\section*{Voltage-limited resolution of a parallel-plate mobility analyzer}

A mobility analyzer sorts charged particles in a gas by how far the flow carries them while an electric field pulls them across a gap. Brownian motion spreads the landing points of identical particles, and this spread sets a limit on the mobility resolution. For uniform flow through a gap $h$, with landing distance $L$, selecting voltage $V$, particle charge $q$ and temperature $T$, the limit is
\begin{equation}
\left(\frac{\sigma_Z}{Z}\right)^2=\frac{2k_BT}{qV}\left[1+\left(\frac{h}{L}\right)^2\right].
\label{result}
\end{equation}
Neither the particle size nor the mobility $Z$ appears on the right. Two derivations follow, one from displacements about the nominal path and one from an equation for the landing distribution.

\section*{Model and conventions}

The gas moves along $+x$ with the same velocity $u$ at every height (plug flow). Particles enter at $x=0$, $y=0$ and are collected when they first reach the plane $y=h$. The charge $q$ is positive, and $V>0$ is the potential drop from the entry plane to the collection plane. The field is uniform, points along $+y$ and has magnitude $V/h$. The electrical mobility $Z>0$ is the drift velocity per unit field, so the drift velocity across the gap is
\begin{equation}
v=\frac{ZV}{h}.
\label{drift}
\end{equation}

Diffusion is isotropic with a constant coefficient $D$. The gas is in thermal equilibrium and the drift is linear in the field, so the Einstein relation holds:
\begin{equation}
D=\frac{Zk_BT}{q}.
\label{einstein}
\end{equation}
The model continues the uniform flow and field to $y<0$. A particle that diffuses below the entry plane is therefore neither captured nor reflected there, and it can drift back.

Without diffusion a particle crosses the gap in the time $t_0$ and lands at the distance $L$:
\begin{equation}
t_0=\frac{h}{v}=\frac{h^2}{ZV},\qquad L=ut_0=\frac{uh^2}{ZV}.
\label{nominal}
\end{equation}
The geometry fixes $h$ and $L$. To select a mobility $Z$ at a chosen voltage, the gas velocity is set to
\begin{equation}
u=\frac{ZVL}{h^2},
\label{flow}
\end{equation}
which gives $u/v=L/h$.

With diffusion, a particle lands at some other distance $x$. If that landing is read with the diffusion-free law, the particle is assigned the mobility $Z_r=uh^2/(Vx)=ZL/x$. To first order in the offset,
\begin{equation}
\frac{Z_r-Z}{Z}=-\frac{x-L}{L}.
\label{reading}
\end{equation}
This linear reading defines the relative mobility variance used here:
\begin{equation}
\left(\frac{\sigma_Z}{Z}\right)^2=\frac{\mathrm{Var}(x)}{L^2}.
\label{definition}
\end{equation}

One small parameter measures the strength of diffusion. It is the mean square displacement along one axis during the nominal transit, divided by the square of the gap:
\begin{equation}
\varepsilon=\frac{2Dt_0}{h^2}=\frac{2D}{vh}=\frac{2k_BT}{qV}.
\label{eps}
\end{equation}
The last form follows from (\ref{drift}) and (\ref{einstein}), in which $Z$ cancels. Small diffusion means $\varepsilon\ll1$ at fixed $h/L$.

\section*{Route A: displacements about the nominal path}

\textbf{Step 1: the motion.} At time $t$ after entry the particle is at
\begin{equation}
X(t)=ut+\xi(t),\qquad Y(t)=vt+\eta(t).
\label{motion}
\end{equation}
The Brownian displacements $\xi$ and $\eta$ are independent and Gaussian, with zero mean and variance $2Dt$ each.

\textbf{Step 2: the landing time.} Let the particle land at $t_0+\delta$. The condition $Y(t_0+\delta)=h$ and the identity $vt_0=h$ give
\begin{equation}
v\delta+\eta(t_0+\delta)=0.
\label{landing}
\end{equation}
The typical size of $\eta$ is $\sqrt{2Dt_0}=h\sqrt{\varepsilon}$, so $\delta$ is of order $t_0\sqrt{\varepsilon}$. During the short interval $|\delta|$ the displacement $\eta$ changes by an amount of order $\sqrt{2D|\delta|}$, which is of order $h\varepsilon^{3/4}$. This is smaller than $\eta$ itself by the factor $\varepsilon^{1/4}$. To leading order, $\eta$ may therefore be taken at $t_0$:
\begin{equation}
\delta=-\frac{\eta(t_0)}{v}.
\label{delta}
\end{equation}
A particle displaced toward the collector lands early, and one displaced away from it lands late.

\textbf{Step 3: the landing distance.} The same estimate allows $\xi$ to be taken at $t_0$. The landing distance is then
\begin{equation}
x=u(t_0+\delta)+\xi(t_0)=L+\xi(t_0)-\frac{u}{v}\,\eta(t_0).
\label{xA}
\end{equation}
The term in $\xi$ is diffusion along the flow. The term in $\eta$ is diffusion across the gap, which changes how long the flow carries the particle.

\textbf{Step 4: the variance.} The two displacements are independent, so their variances add and the cross term vanishes:
\begin{equation}
\mathrm{Var}(x)=2Dt_0\left(1+\frac{u^2}{v^2}\right)=2Dt_0\left(1+\frac{L^2}{h^2}\right).
\label{varA}
\end{equation}
Division by $L^2$ gives
\begin{equation}
\frac{\mathrm{Var}(x)}{L^2}=\frac{2Dt_0}{h^2}\left(\frac{h^2}{L^2}+1\right)=\varepsilon\left[1+\left(\frac hL\right)^2\right].
\label{finalA}
\end{equation}
With $\varepsilon=2k_BT/(qV)$ from (\ref{eps}), this is (\ref{result}).

\textbf{Geometrical reading.} Let $w=\sqrt{u^2+v^2}$ be the speed along the nominal path. Equation (\ref{xA}) can be written as
\begin{equation}
x-L=\frac{w}{v}\;\frac{v\,\xi(t_0)-u\,\eta(t_0)}{w}.
\label{normal}
\end{equation}
The second fraction is the Brownian displacement perpendicular to the path. Its variance is $2Dt_0$, because diffusion is isotropic. A displacement along the path drops out to this order: it changes the arrival time but not the place of arrival. The factor $w/v$ projects the perpendicular displacement onto the collector. Its square, $1+L^2/h^2$, produces the bracket in the result.

The landing offset (\ref{xA}) is a linear combination of Gaussian variables. Its leading-order distribution is therefore Gaussian.

\section*{Route B: an equation for the landing distribution}

\textbf{Step 1: the average to be found.} Consider a particle that starts at any point $(x,y)$ with $y<h$, and let $X_c$ be the coordinate at which it first reaches the collector. Define
\begin{equation}
G(x,y)=\left\langle e^{\lambda X_c}\right\rangle,\qquad \lambda=ik,
\label{G}
\end{equation}
with real $k$. The exponential has modulus one, so the average exists. The logarithm of $G(0,0)$ generates the mean and variance of the landing distance through its derivatives with respect to $\lambda$ at zero.

\textbf{Step 2: the differential equation.} During a short time $dt$ the particle moves by $(dx,dy)$, and from its new position the problem starts again. Hence $G(x,y)=\langle G(x+dx,y+dy)\rangle$. The mean displacements are $u\,dt$ and $v\,dt$. To first order in $dt$ the mean squares are $2D\,dt$ each, and the mean product is zero. Expansion to first order in $dt$ gives
\begin{equation}
u\frac{\partial G}{\partial x}+v\frac{\partial G}{\partial y}+D\left(\frac{\partial^2G}{\partial x^2}+\frac{\partial^2G}{\partial y^2}\right)=0.
\label{backward}
\end{equation}
A particle that starts on the collector has already landed, so $G(x,h)=e^{\lambda x}$.

\textbf{Step 3: the form of the solution.} A shift of the starting point along $x$ shifts the landing point equally. This gives $G=e^{\lambda x}g(s)$, where $s=h-y$ is the distance still to be crossed. To cross a distance $s_1+s_2$, a continuous path must first cross $s_1$ and then, independently of its past, $s_2$. The landing shifts of the two stages add, so
\begin{equation}
g(s_1+s_2)=g(s_1)\,g(s_2),\qquad g(0)=1.
\label{product}
\end{equation}
The continuous solution is $g=e^{\mu s}$, with a number $\mu$ that depends on $\lambda$. Since $\partial g/\partial y=-\mu g$, equation (\ref{backward}) becomes
\begin{equation}
D(\mu^2+\lambda^2)+u\lambda-v\mu=0.
\label{quadratic}
\end{equation}

\textbf{Step 4: the choice of root.} At $\lambda=0$ the roots are $\mu=0$ and $\mu=v/D$. There $G$ is the probability of reaching the collector, which cannot exceed one. The second root would give $e^{vs/D}>1$ and is excluded. By continuity, the required root near $\lambda=0$ is
\begin{equation}
\mu(\lambda)=\frac{v-\sqrt{v^2-4D(u\lambda+D\lambda^2)}}{2D}.
\label{root}
\end{equation}
For a particle that enters at $x=0$, $y=0$, the logarithm of the average is $\ln G(0,0)=h\mu(\lambda)$.

\textbf{Step 5: mean and variance.} Differentiate (\ref{quadratic}) once with respect to $\lambda$, with primes for derivatives:
\begin{equation}
2D\mu\mu'+2D\lambda+u-v\mu'=0.
\label{first}
\end{equation}
At $\lambda=0$, where $\mu=0$, this gives $\mu'(0)=u/v$. The mean landing distance is $h\mu'(0)=uh/v=L$. A second differentiation gives
\begin{equation}
2D\mu'^2+2D\mu\mu''+2D-v\mu''=0,
\label{second}
\end{equation}
and therefore
\begin{equation}
\mathrm{Var}(x)=h\mu''(0)=\frac{2Dh}{v}\left(1+\frac{u^2}{v^2}\right).
\label{varB}
\end{equation}
Division by $L^2=u^2h^2/v^2$ yields
\begin{equation}
\frac{\mathrm{Var}(x)}{L^2}=\frac{2D}{vh}\left(\frac{v^2}{u^2}+1\right)=\frac{2k_BT}{qV}\left[1+\left(\frac hL\right)^2\right],
\label{finalB}
\end{equation}
which is (\ref{result}) again. No expansion in $\varepsilon$ entered this variance.

\textbf{Step 6: the asymmetry.} A third differentiation gives $\mu'''(0)=6D\mu'(0)\mu''(0)/v$. The third central moment of the landing distance is $h\mu'''(0)$. Divided by the cube of the standard deviation, it gives the skewness
\begin{equation}
\gamma=3\sqrt{\frac{\varepsilon}{1+(h/L)^2}}.
\label{skew}
\end{equation}
It is positive, so the distribution leans toward a longer tail at large $x$, which is read as low mobility. It vanishes as $\varepsilon\to0$, in agreement with the Gaussian limit of Route A.

\section*{What each route assumes}

Both routes share the physical model: plug flow, a uniform field, a point entry, constant charge, constant isotropic diffusion, and drift that follows the field without inertia. Both leave out capture or reflection at the entry plane and forces between particles. Both use the Einstein relation, and they use it after the transport problem has been solved. If it is not imposed, the result in terms of $D$ and $Z$ is
\begin{equation}
\left(\frac{\sigma_Z}{Z}\right)^2=\frac{2D}{ZV}\left[1+\left(\frac hL\right)^2\right].
\label{general}
\end{equation}

Route A also takes the Gaussian law of displacements at a fixed time and assumes $\varepsilon\ll1$, so that the landing condition can be linearized about $t_0$. In return it gives the shape of the distribution to leading order.

Route B takes continuous paths without memory and the mean displacements and mean squares of a short step. It does not use the law of displacements at a finite time. Its variance of the landing distance holds for any positive $\varepsilon$ within the model. Small diffusion is still needed to replace $L/x$ by the linear reading (\ref{reading}).

\section*{Why the particle size cancels}

The spread depends on the product of diffusion coefficient and transit time. From (\ref{einstein}) and (\ref{nominal}),
\begin{equation}
Dt_0=\frac{Zk_BT}{q}\,\frac{h^2}{ZV}=\frac{k_BTh^2}{qV}.
\label{cancel}
\end{equation}
A less mobile particle diffuses more slowly but spends proportionally more time in the gap. The cancellation holds at fixed $V$, $q$, $T$, $h$ and $L$, with the gas velocity reset by (\ref{flow}) for each selected mobility.

\section*{From landing spread to a slit scan}

Now let a narrow slit at $x=L$ pass particles to a counter, with $u$ and $V$ fixed. A particle of mobility $Z(1+z)$ has the mean landing distance $L/(1+z)$. Since $D/v$ does not depend on mobility, (\ref{varB}) gives its landing variance as
\begin{equation}
s^2(z)=\varepsilon L^2\left[\frac{1}{(1+z)^2}+\left(\frac hL\right)^2\right].
\label{varz}
\end{equation}
In the Gaussian limit the probability of passing the slit is proportional to
\begin{equation}
\exp\left[-\frac{\left(L-L/(1+z)\right)^2}{2s^2(z)}\right]\simeq\exp\left[-\frac{z^2}{2(\sigma_Z/Z)^2}\right],
\label{transfer}
\end{equation}
where the last form is the leading order for $z$ of order $\sqrt{\varepsilon}$. The standard deviation of the transmitted peak in relative mobility is thus the $\sigma_Z/Z$ of (\ref{result}). The Gaussian falls to half its height at $z=\pm\sqrt{2\ln2}\,\sigma_Z/Z$, so the full width at half maximum is
\begin{equation}
\frac{\Delta Z}{Z}=2\sqrt{2\ln2}\;\frac{\sigma_Z}{Z}.
\label{fwhm}
\end{equation}

\section*{Worked case: silver particles in a purge gas}

A nitrogen purge line is sampled for silver particles of diameter 5~nm that carry one elementary charge. The selecting voltage is 50~V and the gas temperature is 300~K. The model analyzer has an assumed gap of 10~mm and an assumed landing distance of 20~mm.

The diffusion parameter is $\varepsilon=$ 0.103\%. The bracket in (\ref{result}) equals 1.25, and the resolution limit is
\begin{equation}
\frac{\sigma_Z}{Z}=3.60\,\%.
\end{equation}
The full width at half maximum is 8.47\% of the selected mobility, and the skewness of the landing distribution is 0.0863. The composition and diameter of the particle have not entered these values.

The gas velocity does require the mobility. For an assumed value of 0.08~cm$^2$/(V\,s), equation (\ref{flow}) gives $u=$ 8~cm/s. The nominal transit time is 250~ms, and the standard deviation of the landing distance is 0.719~mm.

To express the limit as a diameter, assume that near the selected size $Z$ is proportional to $d^{-n}$ with $n=$ 2. Then $|dZ/Z|=n\,|dd/d|$, and the standard deviation in diameter is
\begin{equation}
\sigma_d=\frac{d}{n}\,\frac{\sigma_Z}{Z},
\end{equation}
or 0.0899~nm for this model particle.

The following table keeps the temperature, charge, geometry and assumed mobility and changes the voltage. The gas velocity is reset in each row.

\begin{center}
\begin{tabular}{ccc}
$V$ (V) & $\sigma_Z/Z$ (\%) & $u$ (cm/s)\\ \hline
25 & 5.08 & 4\\
50 & 3.60 & 8\\
100 & 2.54 & 16\\
200 & 1.80 & 32
\end{tabular}
\end{center}

A fourfold voltage halves the relative width and requires a fourfold gas velocity.

\section*{Exercises with solutions}

\textbf{1. Voltage for a target width.} Find the voltage and gas velocity that give $\sigma_Z/Z=$ 2\% in the model analyzer.

\textit{Solution.} Solving (\ref{result}) for the voltage gives
\begin{equation}
V=\frac{2k_BT}{q}\,\frac{1+(h/L)^2}{(\sigma_Z/Z)^2}.
\end{equation}
The voltage is 162~V. Equation (\ref{flow}) then gives $u=$ 25.9~cm/s.

\textbf{2. Best length at fixed gas velocity.} Hold $u$, $h$, $Z$, $q$ and $T$ fixed and adjust $V$ so that the selected particle lands at $L$. Find the $L$ that minimizes the relative variance.

\textit{Solution.} Equation (\ref{nominal}) gives $V=uh^2/(ZL)$. Substitution in (\ref{general}) yields
\begin{equation}
\left(\frac{\sigma_Z}{Z}\right)^2=\frac{2D}{u}\left(\frac{L}{h^2}+\frac1L\right).
\end{equation}
The derivative of the bracket with respect to $L$ is $1/h^2-1/L^2$. It is negative for $L<h$ and positive for $L>h$, so the minimum lies at $L=h$, where the variance is $4D/(uh)$. A longer analyzer needs a lower voltage and loses resolution across the gap; a shorter one suffers more from diffusion along the flow. With the gas velocity, gap and mobility of the worked case, the optimum has $V=$ 100~V and $\sigma_Z/Z=$ 3.22\%.

The curves for diffusion across the gap alone and along the flow alone cross at $L=h$, where the curve for both together has its minimum. All three show $\sigma_Z/Z$ against the landing distance for a singly charged particle, with $u=$ 8~cm/s, $h=$ 10~mm, $Z=$ 0.08~cm$^2$/(V\,s) and $T=$ 300~K held fixed and $V$ adjusted at each $L$. The combined curve rises steeply toward short lengths and more gently toward long ones.

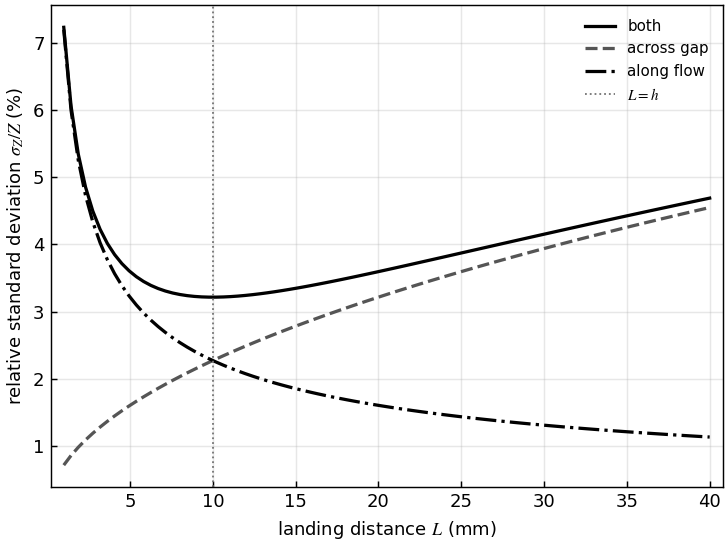

\textbf{3. Two charges.} Find the limit at 50~V for a particle with two elementary charges, with the gas velocity reset for its mobility.

\textit{Solution.} Replacing $q$ by $2q$ halves the variance. The relative standard deviation is 2.54\%.